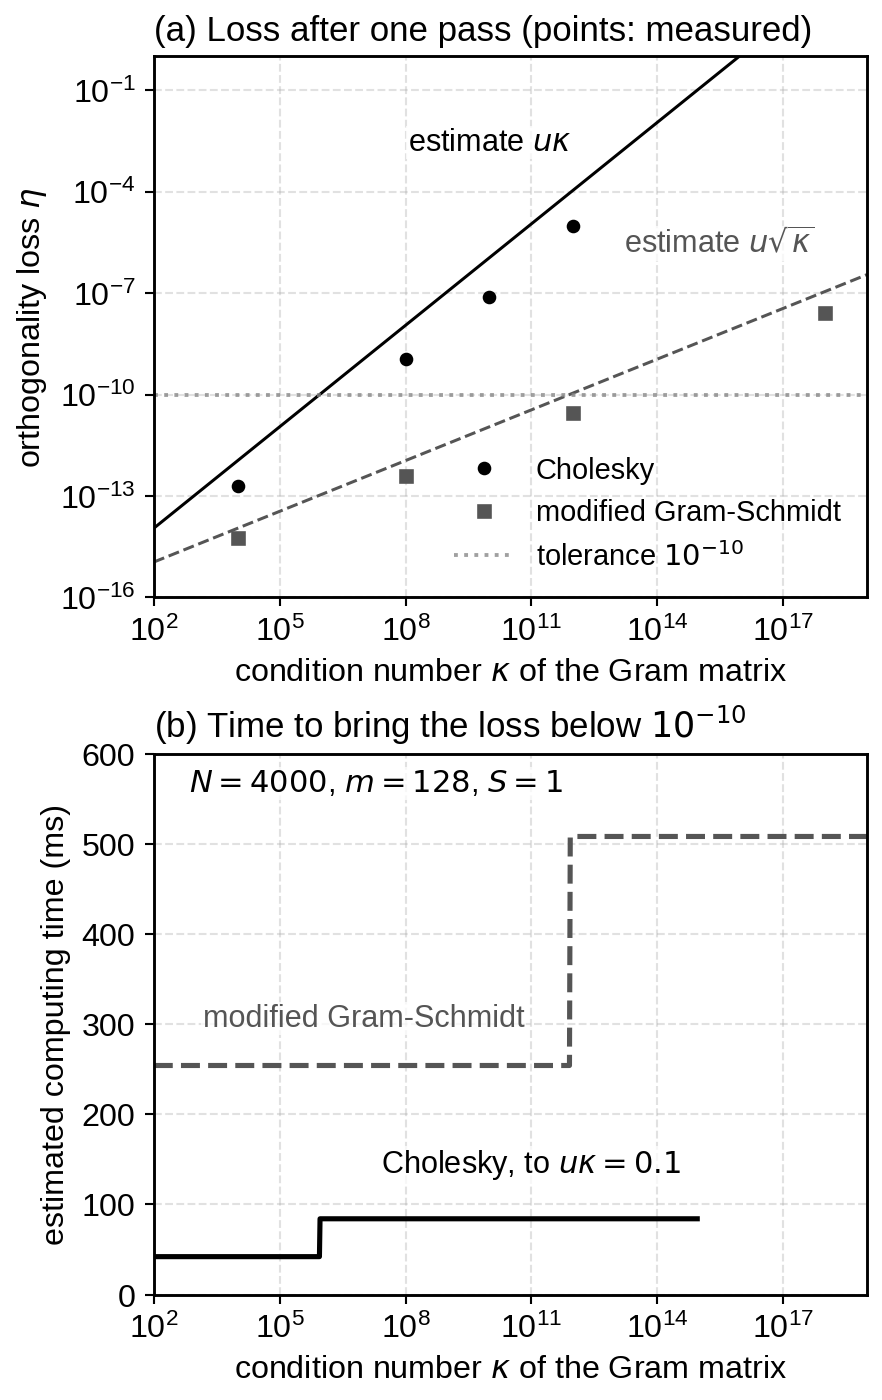

**Figure 1.** Orthonormalizing a block of trial orbitals in double precision. $\kappa$ is the condition number of their overlap (Gram) matrix, $\eta$ the deviation of the resulting overlap matrix from unity, and $u=1.11\times10^{-16}$ the rounding unit. (a) Loss after one pass. Lines: order-of-magnitude estimates. Points: a plane-wave model with an ultrasoft overlap operator $S$ and 16 orbitals; geometric means over 20 blocks, except Cholesky at $\kappa=10^{10}$ and Gram-Schmidt at $10^{18}$ (single blocks). (b) Single-pass times of a Python implementation ($N=4000$ basis functions, $m=128$ orbitals, $S=1$), multiplied by the number of passes that the estimates in (a) require. Checking the loss is not included.

For a tolerance of $10^{-10}$, Cholesky is the faster choice wherever its curve is drawn in Fig. 1b. This includes the wide interval between the two steps, where modified Gram-Schmidt needs one pass and Cholesky two: the two Cholesky passes together take about a third of the time of the single Gram-Schmidt pass. The second pass is effective because it starts from nearly orthonormal orbitals, so its own loss is close to rounding level. This requires a small first loss, which sets the end of the black curve. For more nearly dependent orbitals, we recommend two passes of modified Gram-Schmidt, as long as $u\sqrt\kappa$ remains small. The time ratio belongs to this implementation and should be re-timed elsewhere, particularly where applying $S$ is costly.

For another tolerance, the single-pass limits follow from moving the dotted line in Fig. 1a. Raising it to $10^{-7}$ shifts its crossing with the solid line by three decades, to $\kappa\approx10^9$, but its crossing with the shallower dashed line by six. Near a crossing the loss should be measured before a second pass is omitted: the points shown lie below their estimates, but larger blocks with clustered singular values can exceed them.